# Appendix: Logistic breakdown of a suppressor layer after a potential step

A copper film whose suppressor layer is destroyed by metal growth can be reduced to two surface states, bare and covered, and two linear modes. This model gives the bare fraction and the deposited thickness in closed form. It also identifies the induction time that is exactly linear in the logarithm of the initial bare fraction.

## Premises and conventions

The film is flat and uniform. A fraction $u$ of its area is bare, and the fraction $1-u$ is covered by suppressor. Four premises fix the kinetics.

1. Suppressor adsorbs on bare area with rate constant $k$ from a solution whose concentration $C$ at the surface is fixed. This removes bare area at the rate $kCu$.
2. Copper grows with velocity $v_0$ on bare area and does not grow on covered area (no leakage). The mean growth velocity is $v=v_0u$.
3. Growth buries suppressor. Each unit of covered area is lost at the rate $Kv$, where $1/K$ is the burial length.
4. At fixed potential, $k$, $K$ and $v_0$ are constant in time.

With $A=Kv_0$, the burial rate per covered area is $Au$. It reaches its maximum $A$ on a fully bare film. The balance of bare area is

$$\frac{du}{dt}=A\,u(1-u)-kC\,u .$$

The potential enters through $v_0$. Let $E_b$ be the breakdown potential, defined by $A(E_b)=kC$, and let $\eta=E_b-E$ be counted positive when the film is driven more cathodically than $E_b$. With a Tafel law of transfer coefficient $\alpha$, a fixed copper ion concentration at the surface, and $k$ and $K$ independent of potential,

$$A=kC\,\exp\!\left(\frac{\alpha F\eta}{RT}\right).$$

Thus $A>kC$ for $\eta>0$ and $A<kC$ for $\eta<0$.

## The two-mode model

Let $h(t)$ be the mean thickness deposited since the step at $t=0$, so that $dh/dt=v_0u$. Define two amplitudes,

$$y=e^{Kh},\qquad x=u\,e^{Kh},\qquad u=\frac{x}{y}.$$

The second amplitude obeys $dy/dt=Kv_0u\,y=Ax$. For the first,

$$\frac{dx}{dt}=\left[A u(1-u)-kCu+Au^2\right]y=(A-kC)\,x .$$

The quadratic terms cancel. With $r=A-kC$, the nonlinear balance has become a linear system:

$$\frac{d}{dt}\begin{pmatrix}x\\y\end{pmatrix}=\begin{pmatrix}r&0\\A&0\end{pmatrix}\begin{pmatrix}x\\y\end{pmatrix},\qquad \begin{pmatrix}x\\y\end{pmatrix}_{t=0}=\begin{pmatrix}u_0\\1\end{pmatrix}.$$

For $r\neq0$ the matrix has two modes.

- The eigenvalue $r$ has the eigenvector $(r,A)$, whose ratio $x/y$ is $u^*=r/A=1-kC/A$.
- The eigenvalue $0$ has the eigenvector $(0,1)$, whose ratio is $u=0$.

For $A>kC$ the modes are therefore the two stationary states of the surface. The first mode grows and outweighs the second, so every start with $u_0>0$ ends at $u^*$. For $A<kC$ the ratio $u^*$ is negative and cannot be a bare fraction, so only the second mode is a stationary state of the surface. The first mode decays and the film ends fully covered. A start with $u_0=0$ stays at zero, because without leakage a closed layer has no growth to bury it.

## Closed solution

Integration gives $x=u_0e^{rt}$ and

$$y=e^{Kh}=1+\frac{Au_0}{r}\left(e^{rt}-1\right).$$

Their ratio, for $A>kC$ and $0<u_0<u^*$, is the logistic function

$$u(t)=\frac{u^*}{1+\left(\dfrac{u^*}{u_0}-1\right)e^{-rt}} .$$

Equivalently, $\ln[u/(u^*-u)]$ is a straight line in time with slope $r$.

Two times characterise the delay. The first is the half-time $t_{1/2}$, at which $u=u^*/2$. For $u_0<u^*/2$ it is positive and equals

$$t_{1/2}=\frac1r\ln\!\left(\frac{u^*}{u_0}-1\right).$$

Since $v$ is proportional to $u$ after the step, the growth velocity also reaches half its final value at $t_{1/2}$.

The second is the thickness lag $\tau$. Because $A/r=1/u^*$,

$$Kh=\ln\!\left[1-\frac{u_0}{u^*}+\frac{u_0}{u^*}e^{rt}\right].$$

At long times this approaches $rt-\ln(u^*/u_0)$. The thickness therefore approaches the line $h=v_\infty(t-\tau)$ with

$$v_\infty=\frac rK,\qquad \tau=\frac1r\ln\frac{u^*}{u_0}.$$

The lag is the intercept of this line on the time axis. The two times are related by

$$t_{1/2}=\tau+\frac1r\ln\!\left(1-\frac{u_0}{u^*}\right).$$

The half-time is thus shorter than the lag, and the difference vanishes as $u_0/u^*\to0$.

The thickness deposited by the half-time follows from $e^{rt_{1/2}}=u^*/u_0-1$:

$$h_{1/2}=\frac1K\ln\!\left[2\left(1-\frac{u_0}{u^*}\right)\right].$$

As $u_0\to0$ the half-time grows without bound, while this thickness tends to the finite value $(\ln2)/K$. A longer induction adds time at very low current, and the suppressor is still buried by a thickness set by $1/K$.

## The initial bare fraction

A hold at the breakdown potential supplies $u_0$ within the same model. There $A=kC$, so the balance reduces to $du/dt=-kC\,u^2$. A film that starts fully bare and is held for a time $t_h$ reaches

$$u_0=\frac{1}{1+kC\,t_h}.$$

This is the case $r=0$, in which the two modes coincide and the decay is algebraic instead of exponential. Insertion into the lag gives

$$\tau=\frac1r\ln\!\left[u^*(1+kC\,t_h)\right],$$

where $r$ and $u^*$ belong to the potential after the step. For $kC\,t_h\gg1$, the lag grows as the logarithm of the hold time.

## Numbers for a step beyond breakdown

Consider a model copper film at 298 K, held at $E_b$ and then stepped by $\eta=$ 20 mV. The assumed parameters are a transfer coefficient $\alpha=$ 0.5, a suppressor supply $kC=$ 0.5 s⁻¹ and a burial length $1/K=$ 10 nm. The results below belong to this model film.

The step multiplies $v_0$, and with it $A$, by 1.48. This gives:

- maximum burial rate $A=$ 0.738 s⁻¹;
- logistic rate $r=$ 0.238 s⁻¹;
- final bare fraction $u^*=$ 0.323;
- final mean growth velocity $v_\infty=$ 2.38 nm/s.

Three hold times give three initial bare fractions and the following delays.

| $t_h$ (s) | $u_0$ | $\tau$ (s) | $t_{1/2}$ (s) | $h_{1/2}$ (nm) |
|---|---|---|---|---|
| 100 | 0.0196 | 11.8 | 11.5 | 6.30 |
| 1000 | 0.00200 | 21.4 | 21.3 | 6.87 |
| 10000 | 2.00 × 10⁻⁴ | 31.0 | 31.0 | 6.93 |

From the first row to the last, the half-time grows by a factor of 2.70, and the thickness deposited by then grows by a factor of 1.10. The limiting thickness $(\ln2)/K$ is 6.93 nm.

The shape of the rise is the same in all three rows. Written from the half-time,

$$u(t)=\frac{u^*}{1+e^{-r(t-t_{1/2})}},$$

so a change of $u_0$ shifts the curve along the time axis. The rise from one tenth to nine tenths of $u^*$ takes $(2\ln9)/r=$ 18.5 s, provided that $u_0<u^*/10$, which holds in each row.

The plot below shows $u(t)$ after the three hold times of the table, with $\eta=$ 20 mV, $kC=$ 0.5 s⁻¹, $\alpha=$ 0.5 and a temperature of 298 K held fixed. The curves rise with the same shape to the same $u^*$, and each tenfold longer hold moves the rise to later times by nearly the same amount.

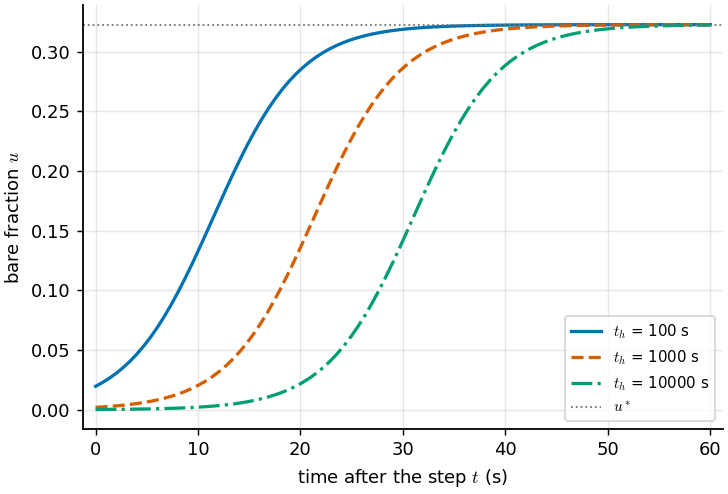

A step of the same size in the opposite direction shows the other branch. Now $\eta$ is negative and $A<kC$. The bare fraction decays to zero, and the total thickness deposited after the step is finite:

$$h_\infty=\frac1K\ln\!\left(1+\frac{Au_0}{kC-A}\right).$$

For the shortest hold this is 0.404 nm. The sign of the step decides between continued growth and closure of the layer.

## Comparison with the general statement

The general statement has three parts, valid for any $A>kC$ and $0<u_0<u^*$ under the four premises. The two-mode model reproduces each of them.

**Final state.** The bare fraction tends to $1-kC/A$. In the model this is the component ratio of the growing mode. For the Tafel law it becomes $u^*=1-e^{-\alpha F\eta/RT}$, which depends on the overdrive and not on the suppressor supply.

**Rate.** The logistic rate is $A-kC$. In the model this is the difference between the two eigenvalues. For the Tafel law it is $kC\,(e^{\alpha F\eta/RT}-1)$, so at a fixed overdrive $\eta$ it is proportional to the supply.

**Induction time.** The logarithmic law depends on how the induction time is defined. For the thickness lag it is exact: two initial fractions $u_a$ and $u_b$ give

$$\tau_b-\tau_a=\frac1r\ln\frac{u_a}{u_b}.$$

A tenfold smaller initial bare fraction therefore lengthens the lag by $(\ln10)/r=$ 9.67 s in the model film. For the half-time,

$$\frac{dt_{1/2}}{d\ln u_0}=-\frac1r\,\frac{u^*}{u^*-u_0},$$

which tends to the slope $-1/r$ of the lag as $u_0/u^*\to0$. Between the first two rows of the table the lag increases by 9.60 s and the half-time by 9.83 s. Between the last two rows the increases are 9.66 s and 9.69 s.

The relation $v_\infty=r/K$ links the two observable parts of the transient. The slope of $\ln[v/(v_\infty-v)]$ against time gives $r$, and the final growth velocity divided by this slope gives the burial length $1/K$. Neither step requires the initial bare fraction.